Sum of the three acoustic ρv²: derivation, cubic and hexagonal forms, and zinc at an oblique angle

For a given propagation direction n, I want the sum of ρv² over the three acoustic branches without solving for the separate velocities. My target is

  Σ_s ρ v_s² = C_ijil n_j n_l,

followed by its reduction for cubic and hexagonal crystals.

1. Premises and conventions

I sum over repeated Cartesian indices, except that the branch label s is summed where Σ_s is written. The direction n is a unit vector, q is the wavenumber, ω the angular frequency and v = ω/q the phase velocity.

(a) The crystal is homogeneous, free of stress in its reference state, and has mass density ρ. There are no body forces.

(b) In the limit q → 0 at fixed n, the acoustic phonons are plane waves of a linear elastic continuum. The displacement u is small, the strain is ε_ij = ½(∂_i u_j + ∂_j u_i), and the energy density is

  W = ½ C_ijkl ε_ij ε_kl.  (1)

C_ijkl is the stiffness after the sublattices have relaxed at fixed strain. No macroscopic electric field accompanies the wave, and there is no damping.

(c) W is positive for every nonzero strain.

Because ε is symmetric and W is quadratic, I can take the stiffness to have the symmetries

  C_ijkl = C_jikl = C_ijlk = C_klij.  (2)

For two-index constants I use the Voigt map 11→1, 22→2, 33→3, 23→4, 13→5, 12→6. Thus C44 = C_2323 and C13 = C_1133, with no extra factors. The matching strain vector carries doubled shear components, (ε_11, ε_22, ε_33, 2ε_23, 2ε_13, 2ε_12).

2. From the energy to an eigenvalue problem

Varying (1) gives δW = C_ijkl ε_kl δε_ij, where I used the last symmetry in (2) to combine two equal terms. The stress is therefore σ_ij = C_ijkl ε_kl. Inserting the definition of strain,

  σ_ij = ½ C_ijkl (∂_k u_l + ∂_l u_k) = C_ijkl ∂_l u_k.

The two terms are equal because C_ijkl = C_ijlk. Momentum balance, ρ ∂²u_i/∂t² = ∂_j σ_ij, becomes

  ρ ∂²u_i/∂t² = C_ijkl ∂_j ∂_l u_k.  (3)

I insert the plane wave u_k = e_k exp[i(q n·x − ωt)]. Two time derivatives give −ω², and ∂_j ∂_l gives −q² n_j n_l. After cancelling the common sign and dividing by q²,

  Γ_ik e_k = ρ v² e_i, with Γ_ik = C_ijkl n_j n_l.  (4)

So the three values of ρv² are the eigenvalues of the 3×3 Christoffel matrix Γ.

To take the trace over branches I need Γ to have a complete set of polarizations. First, Γ is symmetric:

  Γ_ki = C_kjil n_j n_l = C_ilkj n_j n_l = C_ijkl n_l n_j = Γ_ik.

The second step uses the last symmetry in (2), and the third exchanges the names of the summed indices j and l. A real symmetric matrix has real eigenvalues and an orthonormal set of eigenvectors e^(1), e^(2), e^(3).

Second, the eigenvalues are positive. For a real nonzero vector a, define the symmetric tensor s_ij = ½(a_i n_j + a_j n_i). By (2),

  ½ a_i Γ_ik a_k = ½ C_ijkl a_i n_j a_k n_l = ½ C_ijkl s_ij s_kl = W(s).

The tensor s is nonzero, since s_ij s_ij = ½[a·a + (a·n)²] > 0. Premise (c) then makes the expression positive. Each eigenvalue thus gives a real, nonzero velocity.

3. The trace sum rule

For each normalized polarization, (4) gives ρv_s² = e_i^(s) Γ_ik e_k^(s). I add the three branches and use completeness, Σ_s e_i^(s) e_k^(s) = δ_ik:

  Σ_s ρ v_s² = Γ_ik δ_ik = Γ_ii = C_ijil n_j n_l.  (5)

This is the general result. The polarizations have dropped out, and two branches may have equal velocities without changing the argument.

It is useful to name the contracted tensor and the sum:

  T_jl = C_ijil, S(n) = T_jl n_j n_l = Σ_s ρ v_s².  (6)

T is symmetric, since T_lj = C_ilij = C_ijil = T_jl. Writing out the sum over i gives the diagonal components

  T_11 = C_1111 + C_2121 + C_3131 = C11 + C66 + C55
  T_22 = C_1212 + C_2222 + C_3232 = C66 + C22 + C44
  T_33 = C_1313 + C_2323 + C_3333 = C55 + C44 + C33

and the off-diagonal components

  T_23 = C_1213 + C_2223 + C_3233 = C56 + C24 + C34
  T_13 = C_1113 + C_2123 + C_3133 = C15 + C46 + C35
  T_12 = C_1112 + C_2122 + C_3132 = C16 + C26 + C45.

Therefore, in a crystal of any symmetry,

  S(n) = T_11 n_1² + T_22 n_2² + T_33 n_3² + 2(T_23 n_2 n_3 + T_13 n_1 n_3 + T_12 n_1 n_2).  (7)

The sum of the three ρv² is a quadratic form in n, fixed by six numbers.

4. How a crystal symmetry acts on T

Let R be an orthogonal matrix belonging to the point group. Invariance of the stiffness means C_ijkl = R_ia R_jb R_kc R_ld C_abcd. I set k = i and sum. Since R_ia R_ic = δ_ac,

  T_jl = R_jb R_ld C_abad = R_jb R_ld T_bd.  (8)

T is therefore an invariant tensor of rank two. I can find its form before working out the velocities.

5. Cubic crystals

I put the coordinate axes along the cube axes. The cubic point groups contain twofold rotations about these axes and a threefold rotation about the body diagonal.

The twofold rotation about x3 reverses x1 and x2. It changes the signs of T_13 and T_23, so (8) makes both zero. The twofold rotation about x1 reverses x2 and x3, and it makes T_12 zero in the same way. The threefold rotation permutes the axes cyclically, so T_11 = T_22 = T_33. It also carries C_2323 into C_3131 and C_1212, hence C44 = C55 = C66.

With T_11 = C11 + 2C44 and n·n = 1,

  S = C11 + 2C44 (cubic, every direction).  (9)

The separate velocities may change with direction, but the sum of their squares does not. C12 does not enter the sum.

6. Hexagonal crystals

I put x3 along the c axis, with unit vector c = (0,0,1), and let θ be the angle between n and c. For the point group 6/mmm of an hcp crystal, a rotation R by π/3 about c is a symmetry.

A complex vector makes the consequences short. Let p = (1, i, 0), where i outside an index is the imaginary unit. Direct multiplication gives

  R p = exp(−iπ/3) p, R c = c.

Extended linearly to complex vectors, an invariant tensor must give the same number before and after R acts on all its arguments. If p appears m times, that number is also multiplied by exp(−imπ/3). It must vanish when this factor differs from 1, which is the case for m = 1, 2 and 4.

With T and one p (m = 1):

  T_jl p_j c_l = T_13 + iT_23 = 0.

With T and two p (m = 2):

  T_jl p_j p_l = T_11 − T_22 + 2iT_12 = 0.

T is real, so the real and imaginary parts vanish separately. This leaves T_11 = T_22 and no off-diagonal components.

I still need relations between the elastic constants. Taking two p and two c in the stiffness (m = 2),

  C_ijkl p_i c_j p_k c_l = C55 − C44 + 2iC45 = 0,

so C55 = C44. The equality T_11 = T_22 then reads C11 + C66 + C44 = C66 + C22 + C44, which gives C22 = C11. Finally, with four p (m = 4),

  C_ijkl p_i p_j p_k p_l = C11 + C22 − 2C12 − 4C66 + 4i(C16 − C26) = 0.

Its real part, with C22 = C11, gives

  C66 = ½(C11 − C12).  (10)

The diagonal components are now T_11 = T_22 = C11 + C66 + C44 and T_33 = C33 + 2C44. Using n_1² + n_2² = sin²θ and n_3² = cos²θ,

  S(θ) = A sin²θ + B cos²θ,
  A = C11 + C66 + C44, B = C33 + 2C44.  (11)

This is the hexagonal sum rule. It does not depend on the azimuth about c. It becomes independent of θ when A = B, that is, when C11 + C66 = C33 + C44.

7. Check against the separate branches

I want to see the cancellation explicitly. I choose x2 normal to a mirror plane that contains c, and take n = (sinθ, 0, cosθ). The mirror removes every C_ijkl with an odd number of indices 2. The twofold rotation about c, obtained by applying R three times, removes every C_ijkl with an odd number of indices 3. Equation (4) then gives Γ_12 = Γ_23 = 0 and

  Γ_11 = C11 sin²θ + C44 cos²θ
  Γ_22 = C66 sin²θ + C44 cos²θ
  Γ_33 = C44 sin²θ + C33 cos²θ
  Γ_13 = (C13 + C44) sinθ cosθ.

The two terms in Γ_13 come from C_1133 and C_1331. One branch is polarized along x2, perpendicular to n, and has

  M_0 = Γ_22.

The other two are polarized in the x1–x3 plane. Their 2×2 determinant condition is (Γ_11 − M)(Γ_33 − M) − Γ_13² = 0, with roots

  M_± = ½{Γ_11 + Γ_33 ± √[(Γ_11 − Γ_33)² + 4Γ_13²]}.  (12)

Here each M is a value of ρv². The square roots cancel in M_+ + M_−, leaving Γ_11 + Γ_33. Adding M_0 gives

  M_+ + M_− + M_0 = (C11 + C66 + C44) sin²θ + (C33 + 2C44) cos²θ,

in agreement with (11). C13 affects how M_+ and M_− split, but cancels from their sum. The sum rule by itself therefore cannot determine C13. C12 remains through C66.

8. Average over directions

One more consequence gives me a reference value for the illustration. Over the full sphere, reflection of one axis removes the averages of n_1n_2, n_2n_3 and n_1n_3. Exchange of axes makes the averages of n_1², n_2² and n_3² equal, and their sum is 1. Hence ⟨n_j n_l⟩ = δ_jl/3 and

  ⟨S⟩ = T_jj/3.

For the hexagonal crystal this is

  ⟨S⟩ = ⅔A + ⅓B.  (13)

If A ≠ B, setting S(θ) = ⟨S⟩ gives sin²θ = 2/3. Between the c axis and the basal plane this occurs at θ = 54.7°.

9. Zinc between the c axis and the basal plane

I now take hcp zinc with n at θ = 40° from c. The room-temperature elastic constants compiled by D. N. Blaschke are, in GPa:

  C11 = 163.68
  C12 = 36.4
  C13 = 53
  C33 = 63.47
  C44 = 38.79

I use them as the stiffnesses in (1). The smallest eigenvalue of the resulting 6×6 Voigt matrix is 30.4 GPa. It is positive, so premise (c) is met.

Equation (10) gives C66 = 63.64 GPa. The two coefficients in (11) are

  A = 266.11 GPa (S in the basal plane),
  B = 141.05 GPa (S along c).

At the chosen angle, sin²θ = 0.4132 and cos²θ = 0.5868. The two contributions to the sum are

  A sin²θ = 109.95 GPa,
  B cos²θ = 82.77 GPa,

and therefore

  S = 192.72 GPa.

For comparison, I evaluate the three branches from section 7:

  M_+ = 120.69 GPa
  M_0 = 49.06 GPa
  M_− = 22.97 GPa

Their sum is 192.72 GPa, as required. Read the other way, S − M_+ − M_0 gives the third value, 22.97 GPa, without another root calculation.

The plot below shows the three branches and their sum S for zinc as n turns from the c axis to the basal plane, with the elastic constants held at the values above. M_− dips at oblique angles and returns to its starting value C44 = 38.79 GPa in the basal plane, while S rises steadily from B to A.

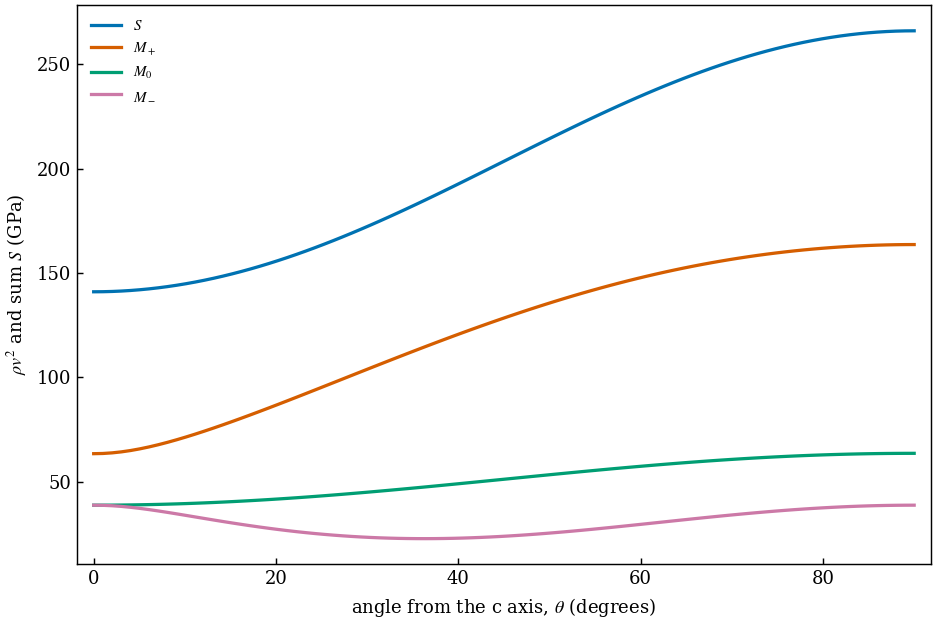

The directional average from (13) is 224.42 GPa. The sum at 40° lies below it. This follows from A > B: writing S = B + (A − B) sin²θ shows that S rises steadily from the c axis to the basal plane, and the chosen angle comes before the crossing at 54.7°.

I can also compare velocities without knowing the density. Define the root-mean-square velocity of the three branches by v_rms² = S/(3ρ). In a ratio of two directions ρ cancels, so

  v_rms(θ)/v_rms(0) = √[S(θ)/B] = 1.169.

At 40° from the c axis, the root-mean-square acoustic velocity in zinc is thus 16.9 percent higher than along the axis.